\section*{Thermal-noise energy bound of an analogue dot product}

\subsection*{Result}

A column of a crosspoint array holds $N$ ohmic cells with conductances $G_i\ge 0$. Cell $i$ connects a row at voltage $v_i(t)$ to a common column line, which an integrator holds at zero potential. The integrator collects the column current for a time $\tau$, and the collected charge $Q$ represents the dot product of row voltages and conductances. Let $T$ be the temperature of the cells, $E$ the mean energy dissipated in them during the read, and
\begin{equation}
\rho=\frac{\langle Q\rangle^2}{\sigma_Q^2},\qquad \sigma_Q^2=\langle Q^2\rangle-\langle Q\rangle^2,
\label{snrdef}
\end{equation}
the power signal-to-noise ratio. Angle brackets denote the average over the thermal noise. If the thermal noise of the cells is the sole noise, then
\begin{equation}
E\ \ge\ 2k_{\mathrm B}T\,\rho .
\label{bound}
\end{equation}
Equality holds when all conducting cells carry the same constant read voltage. In that case
\begin{equation}
\rho=\frac{E}{2k_{\mathrm B}T}.
\label{main}
\end{equation}
At full scale, where every input and every weight has its largest value, a column that reaches the ratio $\rho_{\mathrm{fs}}$ therefore dissipates
\begin{equation}
E_{\mathrm{fs}}=2k_{\mathrm B}T\,\rho_{\mathrm{fs}},\qquad
\frac{E_{\mathrm{fs}}}{N}=\frac{2k_{\mathrm B}T\,\rho_{\mathrm{fs}}}{N}.
\label{cost}
\end{equation}
The first expression is the cost per column, and it does not contain $N$. The second is the cost per multiplication, and it falls as $1/N$ when $\rho_{\mathrm{fs}}$ is held fixed.

\subsection*{Premises and conventions}

\begin{enumerate}
\item Each cell is ohmic. Its conductance $G_i$ is constant during the read, and at least one $G_i$ is positive.
\item The rows are ideal voltage sources and the lines have no resistance. The column line stays at zero potential, so the full voltage $v_i$ lies across cell $i$.
\item The integrator starts from a known zero charge, weights all times between $0$ and $\tau$ equally and adds no noise.
\item Each cell carries a noise current $\xi_i(t)$ with zero mean. It is white, which means that its correlation time is vanishingly short compared with $\tau$. Its strength under read bias is that of thermal equilibrium at $T$, and classical equipartition applies.
\item The noise currents of different cells are independent.
\end{enumerate}

Currents count as positive when they flow from a row into the column line. The current through cell $i$ is
\begin{equation}
I_i(t)=G_i v_i(t)+\xi_i(t).
\label{current}
\end{equation}
A ratio $\rho$ is expressed in decibels as ten times its decimal logarithm, because it is a ratio of powers. The energy $E$ covers the cells. Energy used by row drivers, integrator and converter is not part of it.

\subsection*{Step 1: strength of the noise current}

For one conductance $G$, whiteness means
\begin{equation}
\langle \xi(t)\,\xi(t')\rangle=A\,\delta(t-t'),
\label{white}
\end{equation}
with a constant $A$ that has to be found. The source $\xi$ belongs to the conductor and does not depend on what is connected to it. Its strength can therefore be obtained from a circuit whose equilibrium state is known: the conductor in parallel with a capacitor $C$. Charge conservation gives for the capacitor voltage $u$
\begin{equation}
C\frac{du}{dt}=-G\,u+\xi(t).
\label{langevin}
\end{equation}
The solution that has forgotten its initial value is
\begin{equation}
u(t)=\frac{1}{C}\int_0^\infty e^{-Gs/C}\,\xi(t-s)\,ds .
\end{equation}
Squaring and averaging produces a double integral over two delays. The delta function in \eqref{white} sets the delays equal and leaves
\begin{equation}
\langle u^2\rangle=\frac{A}{C^2}\int_0^\infty e^{-2Gs/C}\,ds=\frac{A}{2GC}.
\label{u2}
\end{equation}
The stored energy $Cu^2/2$ is quadratic in one variable, so equipartition requires $C\langle u^2\rangle/2=k_{\mathrm B}T/2$, that is, $\langle u^2\rangle=k_{\mathrm B}T/C$. Comparison with \eqref{u2} yields
\begin{equation}
A=2k_{\mathrm B}T\,G .
\label{A}
\end{equation}
The auxiliary capacitor has dropped out, as it must for a property of the conductor.

The same result can be written as a spectral density. With the one-sided convention, in which the variance is an integral over positive frequencies, the density is twice the Fourier transform of the correlation function:
\begin{equation}
S(f)=4k_{\mathrm B}T\,G .
\label{psd}
\end{equation}
This is Nyquist's formula. The factor 4 belongs to the one-sided density and the factor 2 to the correlation function.

\subsection*{Step 2: variance of the collected charge}

The noise charge from one cell is the integral of $\xi$ from $0$ to $\tau$. Its variance is
\begin{equation}
\int_0^\tau\!\!\int_0^\tau\langle\xi(t)\xi(t')\rangle\,dt'\,dt
=A\int_0^\tau dt=2k_{\mathrm B}T\,G\,\tau .
\label{varone}
\end{equation}

The delta function stands for a short correlation, and the limit can be carried out. Take a correlation function of the same area $A$ and a finite correlation time $t_c$,
\begin{equation}
\langle\xi(t)\xi(t')\rangle=\frac{A}{2t_c}\,e^{-|t-t'|/t_c}.
\end{equation}
The square of integration consists of two triangles with equal contributions, so the variance becomes
\begin{equation}
\frac{A}{t_c}\int_0^\tau\!\!\int_0^{t}e^{-(t-t')/t_c}\,dt'\,dt
=A\left[\tau-t_c\left(1-e^{-\tau/t_c}\right)\right].
\label{finite}
\end{equation}
For $t_c\to0$ this tends to $A\tau$, in agreement with \eqref{varone}. The relative difference from $A\tau$ is smaller than $t_c/\tau$, since the round bracket is smaller than 1.

The spectral density gives a second route. Integration over a window of length $\tau$ multiplies the density by
\begin{equation}
\left|\int_0^\tau e^{2\pi i f t}\,dt\right|^2=\frac{\sin^2(\pi f\tau)}{(\pi f)^2}.
\end{equation}
With $x=\pi f\tau$, the variance is
\begin{equation}
4k_{\mathrm B}T\,G\,\frac{\tau}{\pi}\int_0^\infty\frac{\sin^2x}{x^2}\,dx .
\label{spectral}
\end{equation}
Integration by parts has no boundary term, because $\sin^2x/x$ vanishes at both limits. It gives
\begin{equation}
\int_0^\infty\frac{\sin^2x}{x^2}\,dx=\int_0^\infty\frac{\sin2x}{x}\,dx
=\int_0^\infty\frac{\sin y}{y}\,dy=\frac{\pi}{2},
\label{dirichlet}
\end{equation}
where $y=2x$. Inserted in \eqref{spectral}, this again yields $2k_{\mathrm B}TG\tau$. The effective noise bandwidth of the window, referred to its response $\tau^2$ at zero frequency, is thus $1/(2\tau)$.

Because the noise currents of different cells are independent, their variances add. With the total conductance
\begin{equation}
G_\Sigma=\sum_{i=1}^N G_i
\end{equation}
the variance of the column charge is
\begin{equation}
\sigma_Q^2=2k_{\mathrm B}T\,G_\Sigma\,\tau .
\label{var}
\end{equation}
A cell at zero read voltage contributes to this sum in the same way as a driven cell, because it stays connected.

\subsection*{Step 3: signal and energy}

The noise has zero mean, so \eqref{current} gives the mean charge
\begin{equation}
\langle Q\rangle=\int_0^\tau\sum_i G_i v_i(t)\,dt .
\label{mean}
\end{equation}
The row sources deliver the power $\sum_i v_iI_i$. The virtual ground sits at zero potential and receives no electrical power from the column current. All the delivered power is therefore dissipated in the cells. The term $v_i\xi_i$ averages to zero, which leaves
\begin{equation}
E=\int_0^\tau\sum_i G_i v_i^2(t)\,dt .
\label{energy}
\end{equation}

\subsection*{Step 4: equal read voltages}

Let every row carry the same constant voltage $V$. Then $\langle Q\rangle=G_\Sigma V\tau$ and $E=G_\Sigma V^2\tau$. Division of the squared signal by \eqref{var} gives
\begin{equation}
\rho=\frac{(G_\Sigma V\tau)^2}{2k_{\mathrm B}T\,G_\Sigma\tau}
=\frac{G_\Sigma V^2\tau}{2k_{\mathrm B}T}=\frac{E}{2k_{\mathrm B}T},
\end{equation}
which is \eqref{main}. The conductances need not be equal for this step.

\subsection*{Step 5: arbitrary read voltages}

Define the mean read voltage, weighted with conductance and averaged over time,
\begin{equation}
\bar v=\frac{\langle Q\rangle}{G_\Sigma\tau}.
\label{vbar}
\end{equation}
From \eqref{snrdef} and \eqref{var} it follows that
\begin{equation}
2k_{\mathrm B}T\,\rho=\frac{\langle Q\rangle^2}{G_\Sigma\tau}=G_\Sigma\tau\,\bar v^{\,2}.
\label{rhov}
\end{equation}
Now expand the weighted squared deviation of the voltages from their mean:
\begin{equation}
\int_0^\tau\sum_iG_i(v_i-\bar v)^2\,dt
=E-2\bar v\langle Q\rangle+G_\Sigma\tau\,\bar v^{\,2}
=E-G_\Sigma\tau\,\bar v^{\,2}.
\end{equation}
The last equality uses $\langle Q\rangle=G_\Sigma\tau\bar v$. Together with \eqref{rhov} this becomes
\begin{equation}
E=2k_{\mathrm B}T\,\rho+\int_0^\tau\sum_iG_i\,(v_i-\bar v)^2\,dt .
\label{identity}
\end{equation}
The integral cannot be negative, which proves \eqref{bound}. It vanishes exactly when $v_i(t)=\bar v$ for every cell with $G_i>0$ and for almost all times. This is the condition for equality, and \eqref{identity} states the energy spent beyond the bound in every other case.

\subsection*{Consequences for the dot product}

\paragraph{Normalised output.} Let the read voltages be constant, with largest magnitude $V$, and let $G_{\max}$ be the largest conductance. Inputs and weights are
\begin{equation}
x_i=\frac{v_i}{V},\qquad w_i=\frac{G_i}{G_{\max}},\qquad |x_i|\le1,\quad 0\le w_i\le1 .
\end{equation}
The mean charge is $G_{\max}V\tau\,y$ with the dot product $y=\sum_iw_ix_i$. At full scale all $x_i$ and $w_i$ equal 1, so $y=N$ and
\begin{equation}
E_{\mathrm{fs}}=N\,G_{\max}V^2\tau .
\label{efs}
\end{equation}
Equation \eqref{main} applied to this state gives \eqref{cost}.

\paragraph{Error in units of one product.} Let $W=\sum_iw_i$. Dividing $\sigma_Q$ by the charge $G_{\max}V\tau$ of one full product converts it to an error of $y$:
\begin{equation}
\sigma_y^2=\frac{2k_{\mathrm B}T\,W}{G_{\max}V^2\tau}
=\frac{2k_{\mathrm B}T\,N\,W}{E_{\mathrm{fs}}}=\frac{N\,W}{\rho_{\mathrm{fs}}}.
\label{sigy}
\end{equation}
Since $W\le N$, the error is largest when all weights are 1, and it then equals $N/\sqrt{\rho_{\mathrm{fs}}}$.

\paragraph{Two scaling laws.} The fall as $1/N$ in \eqref{cost} rests on a fixed ratio $\rho_{\mathrm{fs}}$. By \eqref{sigy} the largest error of $y$ then grows in proportion to $N$. If instead this error is to keep a fixed value $\sigma_1$, the column needs $\rho_{\mathrm{fs}}=N^2/\sigma_1^2$, and hence
\begin{equation}
E_{\mathrm{fs}}=\frac{2k_{\mathrm B}T\,N^2}{\sigma_1^2},\qquad
\frac{E_{\mathrm{fs}}}{N}=\frac{2k_{\mathrm B}T\,N}{\sigma_1^2}.
\end{equation}
The cost per multiplication now rises in proportion to $N$. The accuracy requirement thus decides which law applies.

\paragraph{Partly driven column.} Let all weights be 1, and let $k$ rows carry $V$ while the other $N-k$ rows are at zero voltage, with $1\le k\le N$. The signal falls by the factor $k/N$, the energy falls by the same factor, and the noise stays the same. Therefore
\begin{equation}
\rho_k=\left(\frac kN\right)^2\rho_{\mathrm{fs}},\qquad
E_k=\frac kN\,E_{\mathrm{fs}}=\frac Nk\;2k_{\mathrm B}T\,\rho_k .
\label{partial}
\end{equation}
The energy exceeds the bound for its own output by the factor $N/k$. The excess arises because the undriven cells add noise but no signal.

\paragraph{Signed weights from two columns.} Positive and negative weights can be stored in two columns whose charges are subtracted. Let their total conductances be $G_+$ and $G_-$, with $G_+\ne G_-$, and let all rows carry $V$. The signals subtract while the variances add:
\begin{equation}
\rho=\frac{V^2\tau\,(G_+-G_-)^2}{2k_{\mathrm B}T\,(G_++G_-)} .
\end{equation}
The two columns together dissipate $E=(G_++G_-)V^2\tau$, so that
\begin{equation}
E=2k_{\mathrm B}T\,\rho\left(\frac{G_++G_-}{G_+-G_-}\right)^2 .
\label{signed}
\end{equation}
The bound is reached when one of the two columns has zero conductance. Cancellation between large opposite terms raises the cost of a given ratio $\rho$.

\paragraph{Voltage, conductance and time.} Equation \eqref{efs} fixes the product $G_{\max}V^2\tau$ and leaves its factors free. The required integration time and the full-scale charge are
\begin{equation}
\tau=\frac{2k_{\mathrm B}T\,\rho_{\mathrm{fs}}}{N\,G_{\max}V^2},\qquad
Q_{\mathrm{fs}}=\frac{E_{\mathrm{fs}}}{V}=\frac{2k_{\mathrm B}T\,\rho_{\mathrm{fs}}}{V}.
\label{time}
\end{equation}
Twice the read voltage shortens the read by a factor of 4 and halves the charge, while the energy stays the same.

\subsection*{Numerical illustration: a TaO$_x$ column}

Consider a model column of $N=$ 64 TaO$_x$ cells at 358 K that obeys the premises above. The required full-scale signal-to-noise ratio is 40 dB, which corresponds to $\rho_{\mathrm{fs}}=$ 10000. The thermal energy $k_{\mathrm B}T$ is 4.94 × 10⁻²¹ J. Equation \eqref{cost} gives the energy per column and per multiplication:

\begin{center}
\begin{tabular}{ll}
$E_{\mathrm{fs}}$ & 9.89 × 10⁻¹⁷ J\\
$E_{\mathrm{fs}}/N$ & 1.54 × 10⁻¹⁸ J
\end{tabular}
\end{center}

These two energies require no cell conductance and no read voltage. To find the duration of the read, assume a read voltage $V=$ 0.05 V and a largest conductance $G_{\max}=$ 10⁻⁶ A/V. Equation \eqref{time} then gives an integration time of 0.618 ns and a full-scale charge of 1.98 × 10⁻¹⁵ C, equal to 1.23 × 10⁴ elementary charges. The rms noise charge from \eqref{var} is 1.98 × 10⁻¹⁷ C, or 123 elementary charges. The time and the charges are results of the model with its assumed voltage and conductance.

By \eqref{sigy}, the rms error of the dot product at full scale is 0.640 in units of one full product, for a full-scale output of 64. The thermal error of this column is thus smaller than one full product. An error of half this size would require four times the energy, 3.95 × 10⁻¹⁶ J per column.

Does a longer column make each multiplication cheaper? The figure shows $E_{\mathrm{fs}}/N$ against $N$ at 358 K for the two accuracy requirements, a fixed full-scale ratio of 40 dB and a fixed largest error $\sigma_1=$ 0.640 in units of one full product. The cost falls with $N$ in the first case and rises in the second, and the two lines cross at the model column with $N=$ 64, where both requirements coincide.

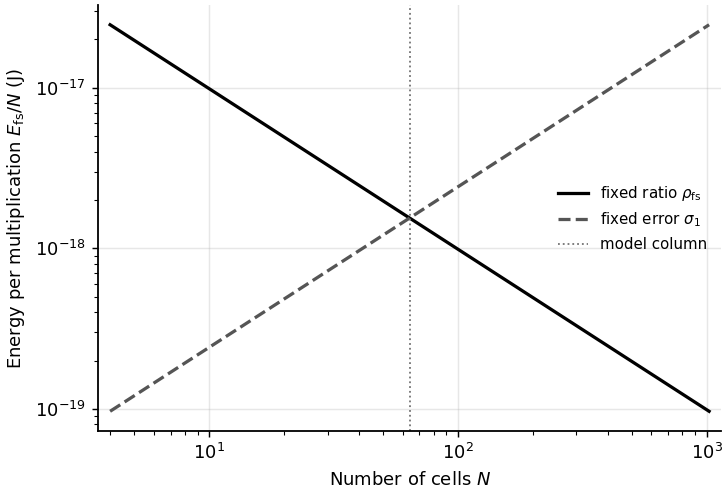

